## Invariance of resonance positions out of equilibrium

### Statement and conventions

A pump acts on an electron system until time $T$. For $t>T$ the Hamiltonian $\hat H$ is static, with $\hat H|n\rangle=E_n|n\rangle$. A weak probe kick at $t'>T$ is followed by a delay $\tau=t-t'$. The density response function is

$$\chi(\mathbf r,\mathbf r';t,t')=-\frac{i}{\hbar}\theta(\tau)\,\langle[\hat n(\mathbf r,t),\hat n(\mathbf r',t')]\rangle ,\qquad \chi(\omega;t')=\int_0^\infty d\tau\,e^{i(\omega+i0^+)\tau}\chi(t'+\tau,t').$$

Two results are derived, each by two routes.

1. Every pole of $\chi(\omega;t')$ lies at some $\hbar\omega=E_m-E_n$, whatever state the pump has left. The state enters through the residues. The exchange-correlation potential $v_{xc}$ and the generalised kernel $f_{xc}$ must together cancel any other state dependence of the positions.
2. In a two-orbital model, adiabatic exact exchange moves its line by
$$D=J_{gg}+J_{ee}-2J_{ge}-2K_{ge}$$
between an empty and a full upper orbital.

The model is a pair of neighbouring traps in a gate oxide that holds two electrons in a spin singlet. The real orthonormal orbitals $g$ and $e$ sit mainly on different traps, so $g\to e$ transfers charge. Their one-electron energies are $h_g$ and $h_e$. With the repulsion $w$,

$$J_{ab}=\iint a^2(\mathbf r)\,w\,b^2(\mathbf r'),\qquad K_{ge}=\iint g(\mathbf r)e(\mathbf r)\,w\,g(\mathbf r')e(\mathbf r').$$

The secular premise is that all terms which change the number of electrons in $e$ are dropped once the pump is off, both from $\hat H$ and from the orbital equations. The singlets $|gg\rangle$, $|ge\rangle$, $|ee\rangle$ are then eigenstates, with energies

$$E_{gg}=2h_g+J_{gg},\quad E_{ge}=h_g+h_e+J_{ge}+K_{ge},\quad E_{ee}=2h_e+J_{ee}.$$

The two charge-transfer lines of the interacting model are

$$\hbar\omega_1=E_{ge}-E_{gg}=h_e-h_g+J_{ge}+K_{ge}-J_{gg},\qquad \hbar\omega_2=E_{ee}-E_{ge}=\hbar\omega_1+D .$$

For two electrons in one spatial orbital $\varphi$, exact exchange cancels half the Hartree potential. Used adiabatically, it gives $v_{Hx}(\mathbf r,t)=\int w\,|\varphi(\mathbf r',t)|^2d\mathbf r'$.

### Route A: sum over states and orbital phases

**Interacting system.** Write $|\Psi(t')\rangle=\sum_n c_n|n\rangle$ and insert a complete set $|k\rangle$ between the density operators. With $n_{ab}=\langle a|\hat n(\mathbf r)|b\rangle$ and $n'_{ab}=\langle a|\hat n(\mathbf r')|b\rangle$,

$$\chi=-\frac{i}{\hbar}\theta(\tau)\sum_{nkm}c_n^*c_m\left[n_{nk}n'_{km}e^{i(E_n-E_k)\tau/\hbar}-n'_{nk}n_{km}e^{i(E_k-E_m)\tau/\hbar}\right].$$

The integral over $\tau$ gives

$$\chi(\omega;t')=\sum_{nkm}c_n^*c_m\left[\frac{n_{nk}n'_{km}}{\hbar\omega-(E_k-E_n)+i0^+}-\frac{n'_{nk}n_{km}}{\hbar\omega-(E_m-E_k)+i0^+}\right].$$

The denominators contain no $c_n$. The pump and the probe time change the residues, some of which may vanish, and leave the positions fixed.

The Kohn–Sham system must reproduce the density with and without the kick, so the difference of its two densities has these same frequencies. The unkicked evolution is governed by $v_{xc}$, and the first-order change of $v_{xc}$ by $f_{xc}$. Their combined effect must therefore remove every state-dependent displacement of a line.

**Adiabatic exact exchange.** Let $\varphi=a\,g+b\,e$ with $|b|^2=p$ and $|a|^2=1-p$. The matrix element of $v_{Hx}$ between $g$ and $e$ contains $(a^*b+ab^*)K_{ge}$. In the equation for $a$ it multiplies $b$, and the secular part is $|b|^2K_{ge}\,a$. The equation for $b$ follows in the same way:

$$i\hbar\dot a=\left[h_g+(1-p)J_{gg}+p(J_{ge}+K_{ge})\right]a,$$
$$i\hbar\dot b=\left[h_e+(1-p)(J_{ge}+K_{ge})+pJ_{ee}\right]b.$$

Both brackets are real, so $p$ is constant. The transition density is proportional to $a^*b+ab^*$, and $a^*b$ rotates as $e^{-i\omega(p)\tau}$ with

$$\hbar\omega(p)=\hbar\omega_1+p\,D .$$

To see that this is also the probe resonance, apply the kick $\hbar\kappa(|g\rangle\langle e|+|e\rangle\langle g|)\,\delta(t-t')$ to each electron. With $a^*b=\sqrt{p(1-p)}\,e^{-i\theta}$ just before the kick, first order in $\kappa$ gives $\delta(a^*b)=-i\kappa(1-2p)$ and $\delta p=2\kappa\sqrt{p(1-p)}\sin\theta$. The change $\delta p$ alters the later frequency by $D\,\delta p/\hbar$, hence

$$\delta(a^*b)(\tau)=-i\kappa\left[1-2p+\frac{2D\tau}{\hbar}\,p(1-p)\sin\theta\;e^{-i\theta}\right]e^{-i\omega(p)\tau}.$$

The term linear in $\tau$ gives a double pole, at the same position $\omega(p)$. From $p=0$ to $p=1$ the line moves by $D$.

### Route B: Liouville resolvent and Dyson equation

**Interacting system.** Let the kick be $\hbar\kappa\hat V\delta(t-t')$ and let $\hat\rho$ be the density operator just before it. To first order the kick creates $\delta\hat\rho=-i\kappa[\hat V,\hat\rho]$. This evolves as $e^{-i\mathcal L\tau/\hbar}\delta\hat\rho$, where $\mathcal L\hat A=[\hat H,\hat A]$. With $z=\omega+i0^+$ the transformed density signal is

$$\delta n(\mathbf r,\omega)=\kappa\,\mathrm{Tr}\left\{\hat n(\mathbf r)\,(z-\mathcal L/\hbar)^{-1}[\hat V,\hat\rho]\right\}.$$

In a space of finite dimension, Cramer's rule writes the inverse as a matrix of polynomials in $z$ divided by $\det(z-\mathcal L/\hbar)$. Since $\mathcal L|m\rangle\langle n|=(E_m-E_n)|m\rangle\langle n|$,

$$\det(z-\mathcal L/\hbar)=\prod_{mn}\left(z-\frac{E_m-E_n}{\hbar}\right).$$

The state $\hat\rho$ appears in the numerator alone, so it cannot move a pole.

Linearising the Kohn–Sham potential about the unkicked density, with the initial states held fixed, gives

$$\chi=\chi_s+\chi_s\,(w+f_{xc})\,\chi ,$$

where products include integrals over space and time, and $\chi_s$ is the response in the unkicked, generally time-dependent, Kohn–Sham potential. The left side has the fixed poles just found. If $v_{xc}$ gives $\chi_s$ a singularity elsewhere, the second term on the right must cancel it.

**Adiabatic exact exchange.** Here $w+f_x=\tfrac12 w\,\delta(t-t')$. In the channel $g(\mathbf r)e(\mathbf r)$ its matrix element is $K_{ge}/2$. At $p=0$ and at $p=1$ the Kohn–Sham state is stationary, with orbital gaps $\varepsilon_e-\varepsilon_g$ equal to

$$\Delta_0=h_e-h_g+J_{ge}-J_{gg},\qquad \Delta_1=h_e-h_g+J_{ee}-J_{ge}.$$

The secular premise keeps the resonant part of $\chi_s$ near positive $\omega$. Two electrons in $g$ give $2/(\hbar\omega-\Delta_0)$. Two electrons in $e$ give $-2/(\hbar\omega-\Delta_1)$, because the population is inverted. Solving the Dyson equation,

$$\chi_{p=0}=\frac{2}{\hbar\omega-\Delta_0-K_{ge}},\qquad \chi_{p=1}=\frac{-2}{\hbar\omega-\Delta_1+K_{ge}} .$$

The pole moves by $(\Delta_1-K_{ge})-(\Delta_0+K_{ge})=D$. The potential contributes $J_{gg}+J_{ee}-2J_{ge}$ and the kernel contributes $-2K_{ge}$.

### Ground and charge-transfer state compared

Take the assumed values $h_e-h_g=$ 3.0 eV, $J_{gg}=$ 2.0 eV, $J_{ee}=$ 1.6 eV, $J_{ge}=$ 0.8 eV and $K_{ge}=$ 0.05 eV. All energies below belong to this model. They give $D=$ 1.90 eV, $\hbar\omega_1=$ 1.85 eV and $\hbar\omega_2=$ 3.75 eV.

In the channel $g(\mathbf r)e(\mathbf r)$ the density operator has matrix elements $\sqrt2$ between $|gg\rangle$ and $|ge\rangle$, and between $|ge\rangle$ and $|ee\rangle$. The sum over states then gives the residues in $\hbar\omega$ listed here. The last column is the adiabatic line for an orbital with the same populations.

| Interacting state | Residue at $\hbar\omega_1$ | Residue at $\hbar\omega_2$ | $p$ | Adiabatic line (eV) |
|---|---|---|---|---|
| $\lvert gg\rangle$, ground | $2$ | $0$ | $0$ | 1.85 |
| $\lvert ge\rangle$, charge transfer | $-2$ | $2$ | $1/2$ | 2.80 |
| $\lvert ee\rangle$, double transfer | $0$ | $-2$ | $1$ | 3.75 |

The interacting model transfers weight between two fixed lines. Adiabatic exact exchange has one line that slides from the first to the second. Its end points are energy differences of $\hat H$, while at $p=1/2$ it lies midway between $\hbar\omega_1$ and $\hbar\omega_2$, where the interacting model has no pole. The violation is this continuous motion with $p$. At $p=1/2$ the line appears when $\sin\theta\neq0$, since the simple-pole term vanishes there.

The population $p$ of the upper orbital is varied from 0 to 1 in the plot of the adiabatic line position $\hbar\omega(p)$, with $h_e-h_g=$ 3.0 eV, $J_{gg}=$ 2.0 eV, $J_{ee}=$ 1.6 eV, $J_{ge}=$ 0.8 eV and $K_{ge}=$ 0.05 eV held fixed. The adiabatic line rises linearly and meets the two fixed lines of the interacting model, drawn horizontally, only at the end points.

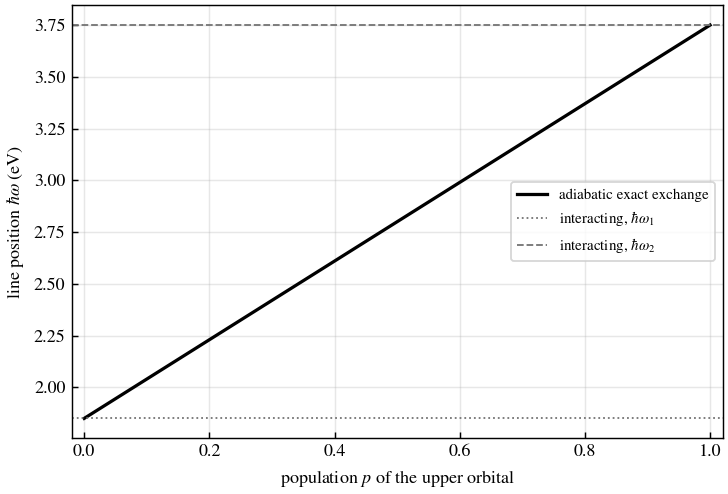

### What each route assumes

Both routes assume a static $\hat H$ after $T$, a probe treated to first order, and a Kohn–Sham system that reproduces the density. For the shift, both assume two real orbitals, a doubly occupied Kohn–Sham orbital and the secular premise.

- **Route A** assumes a discrete, complete set of eigenstates and a pure state at $t'$. Its orbital equations hold for every $p$ from 0 to 1 and give the whole path $\hbar\omega(p)$.
- **Route B** assumes a Hilbert space of finite dimension and allows a mixed state $\hat\rho$. Its Dyson equation is solved about stationary Kohn–Sham states, so it gives the two end points and their difference $D$, separated into potential and kernel parts.